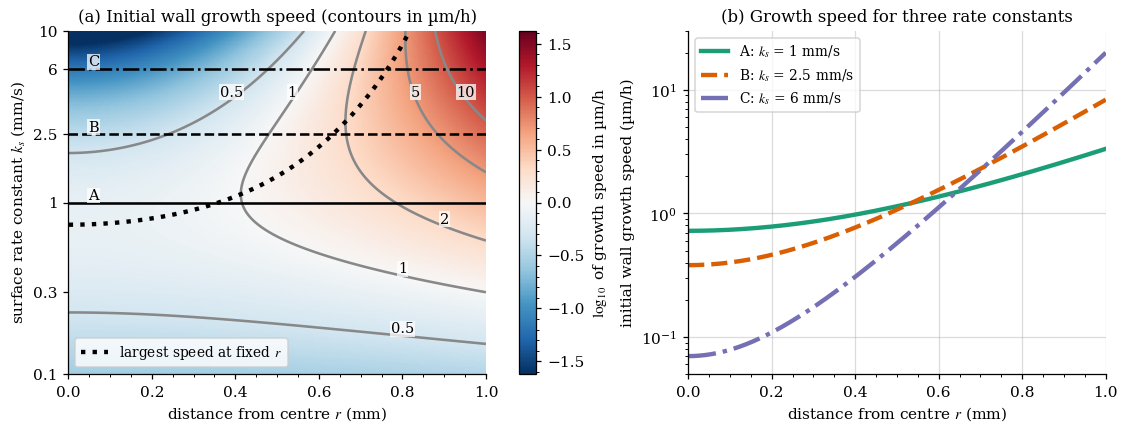

A precursor gas diffuses into a porous sphere of radius 1 mm and deposits solid on the pore walls. The parameters are round model values, not those of a particular material. Between options A, B and C only the surface rate constant $k_s$ changes; the diffusivity and the gas concentration at the outer surface stay fixed.

**Start at the surface.** A wall grows at a speed proportional to $k_s c$, where $c$ is the local gas concentration. At $r = 1$ mm all three options have the same $c$, so the right-hand ends of the curves in (b) stand in the ratio 1 : 2.5 : 6. Here the most reactive option, C, wins.

**Go inward.** Gas that deposits near the surface never reaches the interior. Balancing diffusion against first-order deposition gives a concentration that decays over a length $\delta \propto 1/\sqrt{k_s}$, which is 0.29 mm for A and 0.12 mm for C. At depth $d$ below the surface, as long as the centre is several $\delta$ away,

$$\text{speed} \propto k_s\,e^{-d/\delta}.$$

The remaining geometric factor is the same for every $k_s$. Raising $k_s$ thus lifts the curve at the surface and steepens its fall. Above the dotted curve in (a), the loss of gas outweighs the faster reaction, and raising $k_s$ slows growth. At the centre A, B and C all lie above it, so their order there is the reverse of that at the surface, and their curves must cross.

**Find the winners.** Follow the uppermost curve in (b) from right to left. It changes colour twice, and the stretch between the two changes is the only region where B is the fastest of the three.

**Find the best possible $k_s$.** Increasing $k_s$ by a small fraction raises the prefactor by that fraction, but raises $d/\delta$ by only half of it. Gain and loss balance when

$$d = 2\delta.$$

The best rate constant for a given depth is the one that puts this depth two decay lengths below the surface. For C this means $d \approx 0.24$ mm, or $r \approx 0.76$ mm, which is where the dotted curve crosses line C in (a).

**See where the rule fails.** At the centre, $d = 1$ mm, it predicts $k_s \approx 0.33$ mm/s. The dotted curve meets the left axis at more than twice that value. Near the centre gas arrives from all sides, so the profile flattens instead of continuing its exponential fall, and a faster reaction costs less than the rule assumes.

**Choose for a purpose.** The pores start with a radius of 5 µm and seal at the mouth first. If the initial speeds persisted, the centre coating at that moment would be 5 µm times the left-end speed of a curve divided by its right-end speed. That gives about 1.1 µm for A, but only about 0.02 µm for C. In fact, narrowing pores hinder the supply further, so even these are overestimates. C coats the outer shell fastest, B a band below it, and A the deep interior.